# Moments of the dynamic structure factor: x-ray scattering from an electron gas

## Problem

The conduction electrons of an aluminium line are represented by a model. $N$ nonrelativistic electrons of mass $m$ and charge $-e$ move on a rigid, uniform, neutralizing background in a large periodic box of volume $V$. The density has the assumed value $n=N/V=$ 180 nm⁻³, so the numerical results are the model's. The equilibrium state is taken to be homogeneous and isotropic.

X-rays of energy $E_i=$ 10 keV, polarized normal to the scattering plane, transfer momentum $\hbar\mathbf k$ and energy $\hbar\omega$ to the electrons. The scattering angle is adjusted during the energy scan to hold $k=$ 4 nm⁻¹. The constants are $\hbar c=$ 197.3 eV nm, $mc^2=$ 511.0 keV and $r_e=e^2/(4\pi\varepsilon_0mc^2)=$ 2.818 × 10⁻⁶ nm.

1. Starting from the Van Hove function, derive the zeroth and first moments of $S(k,\omega)$.
2. At $T=0$, in the random-phase approximation (RPA), show that $S(k)\to\hbar k^2/(2m\omega_p)$ at small $k$, where $\omega_p^2=ne^2/(\varepsilon_0m)$. Bound the error of this formula at the given $k$.
3. On the same premises, find the energy, weight, scattering angle and cross section of the plasma line, and an upper bound on the lowest excitation frequency.
4. At $T=$ 300 K, compare the long-wavelength $S(k)$ of the electrons with that of an uncharged ideal Fermi gas of the same $m$ and $n$. At the given $k$, find the spectra of a dilute ideal gas of mass $m$ and of a classical tagged particle with an assumed diffusion coefficient $D=$ 10⁻⁸ m²/s.

## Solution

### 1. Two moments

**At the definition: the order of the factors.** With the Heisenberg density operator $\hat n(\mathbf r,t)=\sum_j\delta(\mathbf r-\mathbf r_j(t))$, the Van Hove function is

$$G(\mathbf r,t)=\frac1N\int d^3r'\,\langle\hat n(\mathbf r'+\mathbf r,t)\,\hat n(\mathbf r',0)\rangle .$$

Densities at different times need not commute, so the order shown is part of the convention. Terms that pair a particle with itself form the self part $G_s$, and the rest form the distinct part $G_d$. At $t=0$ these are $\delta(\mathbf r)$ and $ng(r)$, where $g$ is the pair distribution function.

For $\mathbf k\ne0$, put $\rho_{\mathbf k}=\sum_j\mathrm e^{-i\mathbf k\cdot\mathbf r_j}$ and define

$$F(k,t)=\int d^3r\,\mathrm e^{-i\mathbf k\cdot\mathbf r}G=\frac{\langle\rho_{\mathbf k}(t)\rho_{\mathbf k}^\dagger(0)\rangle}{N},\qquad S(k,\omega)=\int\frac{dt}{2\pi}\,\mathrm e^{i\omega t}F(k,t).\tag{1}$$

**At the transform: the sign of $\omega$.** Insert energy eigenstates with probabilities $p_a\propto\mathrm e^{-\beta E_a}$, where $\beta=1/k_BT$, and write $\hbar\omega_{ba}=E_b-E_a$:

$$S(k,\omega)=\frac1N\sum_{a,b}p_a\,|\langle b|\rho_{\mathbf k}^\dagger|a\rangle|^2\,\delta(\omega-\omega_{ba}).\tag{2}$$

The spectrum is nonnegative and has the unit of time, and positive $\omega$ means energy given to the electrons. Exchanging $a$ and $b$ and using the symmetry $\mathbf k\to-\mathbf k$ gives detailed balance, $S(k,-\omega)=\mathrm e^{-\beta\hbar\omega}S(k,\omega)$.

**At the zeroth moment: equal times.** Define $M_j=\int\omega^jS(k,\omega)\,d\omega$. Integrating (1) over $\omega$ sets $t=0$, so

$$M_0=S(k)=1+n\int d^3r\,\mathrm e^{-i\mathbf k\cdot\mathbf r}[g(r)-1].\tag{3}$$

Subtracting 1 from $g$ changes nothing, because a constant has no Fourier component at $\mathbf k\ne0$.

**At the first moment: why the interaction drops out.** The potential energy is a function of positions and commutes with $\rho_{\mathbf k}$. The kinetic energy gives

$$[H,\mathrm e^{i\mathbf k\cdot\mathbf r_j}]=\mathrm e^{i\mathbf k\cdot\mathbf r_j}\left(\frac{\hbar\,\mathbf k\cdot\mathbf p_j}{m}+\frac{\hbar^2k^2}{2m}\right),\qquad[\rho_{\mathbf k},[H,\rho_{\mathbf k}^\dagger]]=\frac{N\hbar^2k^2}{m}.$$

In the eigenstates of (2), the mean of the double commutator is $N\hbar M_1$ from $\mathbf k$ plus an equal term from $-\mathbf k$. Hence, at any temperature,

$$M_1=\frac{\hbar k^2}{2m}\equiv\omega_R.\tag{4}$$

The recoil energy is $\hbar\omega_R=(\hbar ck)^2/(2mc^2)=$ (789.3 eV)²/(2 × 511.0 keV) = 0.6096 eV.

### 2. The small-$k$ formula

**At the response function: two more moments.** A weak potential energy $U\mathrm e^{i(\mathbf k\cdot\mathbf r-zt)}$ with $\operatorname{Im}z>0$ induces a density wave of amplitude $\chi U$. Kubo's formula, written with (2), is

$$\chi(k,z)=\frac{2n}{\hbar}\int d\omega\,\frac{\omega\,S(k,\omega)}{z^2-\omega^2}.\tag{5}$$

Its static value is $-(2n/\hbar)M_{-1}$, and its large-$z$ expansion is $(2n/\hbar)(M_1/z^2+M_3/z^4+\dots)$. At $T=0$ and $\omega>0$, its imaginary part gives $S(k,\omega)=-(\hbar/\pi n)\operatorname{Im}\chi(k,\omega+i0)$.

**At the free gas: where the Pauli factor goes.** With two spin states, $k_F=(3\pi^2n)^{1/3}$, $v_F=\hbar k_F/m$ and $E_F=mv_F^2/2$. The transition $\mathbf p\to\mathbf p+\hbar\mathbf k$ has frequency $\nu=\omega_R+kv_Fu$, where $u$ is the velocity component along $\mathbf k$ in units of $v_F$.

Each blocked transition has a blocked partner, $-\mathbf p-\hbar\mathbf k\to-\mathbf p$, of opposite frequency. The kernel of (5) is odd in frequency, so including both changes nothing. The sum therefore runs over the whole Fermi sphere, in which $u$ has the distribution $\tfrac34(1-u^2)$:

$$\chi_0=\frac{2n}{\hbar}\int_{-1}^{1}du\,\frac34(1-u^2)\frac{\nu}{z^2-\nu^2}=-\frac{3n}{mv_F^2}\Lambda(w).\tag{6}$$

Here $w=z/(kv_F)$ and $x=k/(2k_F)$, with $x<1$. With the principal logarithm, the integral gives

$$\Lambda(w)=\frac12+\frac{f(w+x)-f(w-x)}{8x},\qquad f(s)=(1-s^2)\ln\frac{s+1}{s-1}.$$

The static value is

$$\Lambda(0)=\frac12+\frac{1-x^2}{4x}\ln\frac{1+x}{1-x},$$

which tends to 1 as $k\to0$. Since the mean of $u^2$ is $1/5$, the free third moment is $\omega_R(\omega_R^2+\tfrac35k^2v_F^2)$.

**At the screening step: the premise of the RPA.** The electrons are taken to respond as a free gas to the sum of $U$ and the induced potential energy $\phi_k\,\delta n$, where $\phi_k=e^2/(\varepsilon_0k^2)$. Solving $\delta n=\chi_0(U+\phi_k\delta n)$ gives

$$\frac1\chi=\frac1{\chi_0}-\phi_k,\qquad\epsilon\equiv1-\phi_k\chi_0=1+\frac{3\omega_p^2}{k^2v_F^2}\Lambda(w).\tag{7}$$

Multiply the first relation by $2n\omega_R/\hbar=nk^2/m$ and use $\phi_knk^2/m=\omega_p^2$. The static limit and the large-$z$ expansion then give

$$\omega_a^2\equiv\frac{M_1}{M_{-1}}=\omega_p^2+\frac{k^2v_F^2}{3\Lambda(0)},\qquad\omega_b^2\equiv\frac{M_3}{M_1}=\omega_p^2+\frac35k^2v_F^2+\omega_R^2.\tag{8}$$

**At the result: no single line has to be assumed.** At $T=0$ the spectrum has no weight at negative $\omega$. The Cauchy–Schwarz inequality then gives $M_0^2\le M_{-1}M_1$, $M_1^2\le M_0M_2$ and $M_2^2\le M_1M_3$. The first is an upper bound on $M_0$. Eliminating $M_2$ from the other two gives the lower bound $M_0^2\ge M_1^3/M_3$. Thus

$$\frac{\omega_R}{\omega_b}\le S(k)\le\frac{\omega_R}{\omega_a}.\tag{9}$$

By (8), both $\omega_a$ and $\omega_b$ tend to $\omega_p$ as $k\to0$, so

$$\boxed{S(k)\to\frac{\hbar k^2}{2m\omega_p}}\tag{10}$$

**At the numbers.** The plasma energy is $\hbar\omega_p=\hbar c\sqrt{4\pi r_en}=$ 197.3 eV nm × 0.07984 nm⁻¹ = 15.75 eV. The other scales are:

| Quantity | Value |
|---|---|
| $k_F$ | 17.47 nm⁻¹ |
| $E_F$ | 11.62 eV |
| $x$ | 0.1145 |
| $\Lambda(0)$ | 0.9956 |
| $\hbar kv_F$ | 5.324 eV |
| $\hbar\omega_a$ | 16.05 eV |
| $\hbar\omega_b$ | 16.30 eV |

Formula (10) gives 0.6096 eV / 15.75 eV = 0.03869. The bounds (9) place $S(k)$ between 0.03741 and 0.03798. At this $k$, formula (10) therefore exceeds the RPA value by between 1.9% and 3.4%.

### 3. The plasma line and the lowest mode

**At the spectrum: a continuum and a line.** From (7), $\chi=(1/\epsilon-1)/\phi_k$, so for $\omega>0$

$$S(k,\omega)=-\frac{2\omega_R}{\pi\omega_p^2}\operatorname{Im}\frac1{\epsilon(k,\omega+i0)}.\tag{11}$$

The logarithms in $\Lambda$ give $\operatorname{Im}\Lambda=\pi w/2$ for $0<w<1-x$, and $\operatorname{Im}\Lambda=\pi[1-(w-x)^2]/(8x)$ for $1-x<w<1+x$. An electron–hole continuum thus extends from zero to $\hbar(kv_F+\omega_R)=$ 5.93 eV. Numerical integration of (11) over it gives the weight $S_c=$ 1.83 × 10⁻⁴.

Above this edge $\epsilon$ is real. It rises with $\omega$, by (5) applied to the free gas, so it has at most one zero $\omega_{\rm pl}$. That zero contributes $Z\delta(\omega-\omega_{\rm pl})$ to (11), with

$$Z=\frac{2\omega_R}{\omega_p^2\,(\partial\epsilon/\partial\omega)_{\omega_{\rm pl}}}.$$

Solving $\epsilon=0$ numerically gives $\hbar\omega_{\rm pl}=$ 16.30 eV and $Z=$ 0.03735. The total, $S(k)=Z+S_c=$ 0.03753, lies within the bounds (9). The line carries 99.5% of it.

The two bounds (9) close in on formula (10) as $k\to0$ and fall further below it as $k$ grows. They are plotted in units of $\hbar k^2/(2m\omega_p)$, at $T=0$ and $n=$ 180 nm⁻³. The point marks the total $Z+S_c$ at $k=$ 4 nm⁻¹, which is 0.970 in these units and lies nearer the lower bound.

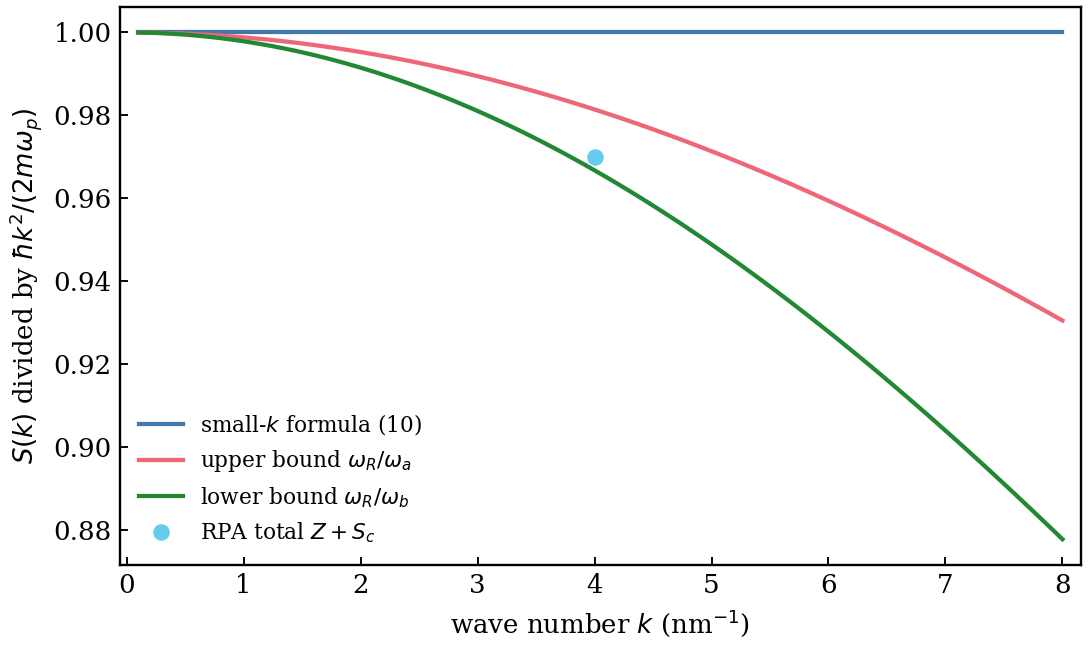

**At the bound: which mode it concerns.** Let $\omega_{\min}$ be the lower edge of the spectrum at $T=0$. Since $S(k,\omega)\ge0$, we have $M_1\ge\omega_{\min}M_0$, which is the Feynman bound

$$\omega_{\min}\le\frac{\hbar k^2}{2mS(k)}.\tag{12}$$

Equality requires all the weight to sit at one frequency. The right side is the mean frequency of the spectrum, and its energy is 0.6096 eV / 0.03753 = 16.24 eV.

The plasma line lies above this value. There is no contradiction: the continuum reaches down to $\omega_{\min}=0$ and pulls the mean below the line. In this model (12) is therefore no upper bound on $\omega_{\rm pl}$.

**At the detector: from $k$ and $Z$ to an angle and an area.** The scattered photon has $E_f=E_i-\hbar\omega_{\rm pl}=$ 9.9837 keV. Momentum conservation gives

$$(\hbar ck)^2=(E_i-E_f)^2+4E_iE_f\sin^2(\theta/2),$$

so the scattering angle is $\theta=$ 4.53°.

Take the coupling to the vector potential $\mathbf A$ to be $\sum_je^2\mathbf A^2(\mathbf r_j)/2m$, treated in the first Born approximation. For the given polarization, the Thomson cross section per electron is then

$$\frac{d^2\sigma}{d\Omega\,d\omega}=r_e^2\,\frac{E_f}{E_i}\,S(k,\omega).$$

Integration across the line at fixed $k$ gives $r_e^2(E_f/E_i)Z=$ 7.94 × 10⁻³⁰ m² × 0.9984 × 0.03735 = 2.96 × 10⁻³¹ m² per steradian and electron.

### 4. Finite temperature and reference spectra

**At $S(0)$: a limit with a premise.** The symbol $S(0)$ means $k\to0$ taken after the box has become large. For short-range forces and integrable $g-1$, (3) then equals the number variance per particle of a large open region. The grand canonical ensemble gives $\operatorname{Var}N=k_BT\,\partial\langle N\rangle/\partial\mu$, with $\mu$ the chemical potential. Also $(\partial n/\partial\mu)_T=n^2\kappa_T$, with $\kappa_T$ the isothermal compressibility. Hence

$$S(0)=nk_BT\kappa_T.$$

For the uncharged Fermi gas, $n\propto\mu^{3/2}$ to leading order in $k_BT/E_F$. This gives $S(0)=3k_BT/(2E_F)=$ 3 × 0.0259 eV/(2 × 11.62 eV) = 0.00334.

**At the Coulomb force: why the electrons have no such plateau.** Put $W(\omega)=(1-\mathrm e^{-\beta\hbar\omega})S(k,\omega)$, which is nonnegative for $\omega>0$. Detailed balance folds the moments onto positive frequencies:

$$M_{\pm1}=\int_0^\infty\omega^{\pm1}W\,d\omega,\qquad S(k)=\int_0^\infty W\coth\frac{\beta\hbar\omega}{2}\,d\omega .$$

The inequality $\coth y=1+2/(\mathrm e^{2y}-1)\le1+1/y$ and Cauchy–Schwarz give $S(k)\le\sqrt{M_1M_{-1}}+2k_BTM_{-1}/\hbar$. Since $\chi_0(k,0)<0$ at any temperature, the RPA relation $1/\chi=1/\chi_0-\phi_k$ gives $M_{-1}\le\omega_R/\omega_p^2$. Therefore

$$S(k)\le\frac{\hbar k^2}{2m\omega_p}\left(1+\frac{2k_BT}{\hbar\omega_p}\right).$$

At 300 K the second term in the bracket is 0.00328. The bound vanishes as $k^2$, so the electrons on their rigid background have $S(0)=0$ at finite temperature too.

**At the ideal gas: the recoil shift.** With Boltzmann statistics, distinct particles are uncorrelated and $G_d$ contributes nothing at $\mathbf k\ne0$. Equation (2) becomes the Maxwell average of $\delta(\omega-\omega_R-\mathbf k\cdot\mathbf v)$ over velocities $\mathbf v$:

$$S(k,\omega)=\frac{1}{\sqrt{2\pi}\,\Delta}\exp\left[-\frac{(\omega-\omega_R)^2}{2\Delta^2}\right],\qquad\Delta^2=\frac{k^2k_BT}{m}.$$

This Gaussian has $M_0=1$ and $M_1=\omega_R$. It obeys detailed balance because $2\omega_R/\Delta^2=\beta\hbar$. In energy, its centre is at 0.610 eV and its standard deviation is $\hbar\Delta=\sqrt{2\hbar\omega_Rk_BT}=$ 0.178 eV.

**At diffusion: a line without a first moment.** Let the tagged particle obey $\partial_tG_s=D\nabla^2G_s$ for $t>0$, with $G_s(\mathbf r,0)=\delta(\mathbf r)$. Its classical equilibrium correlation is even in time, so the self parts of (1) are

$$F_s(k,t)=\mathrm e^{-Dk^2|t|},\qquad S_s(k,\omega)=\frac1\pi\,\frac{Dk^2}{\omega^2+(Dk^2)^2}.$$

This Lorentzian has unit area and half-width at half maximum $Dk^2=$ 1.60 × 10¹¹ s⁻¹, or 0.105 meV in energy. Its first moment does not converge absolutely, and its principal value is zero. Inverting (1) shows that a convergent first moment equals $i\,\partial_tF_s$ at $t=0$, where the diffusive $F_s$ has a cusp. A spectrum that obeys the sum rule (4) therefore cannot follow the diffusion law down to $t=0$.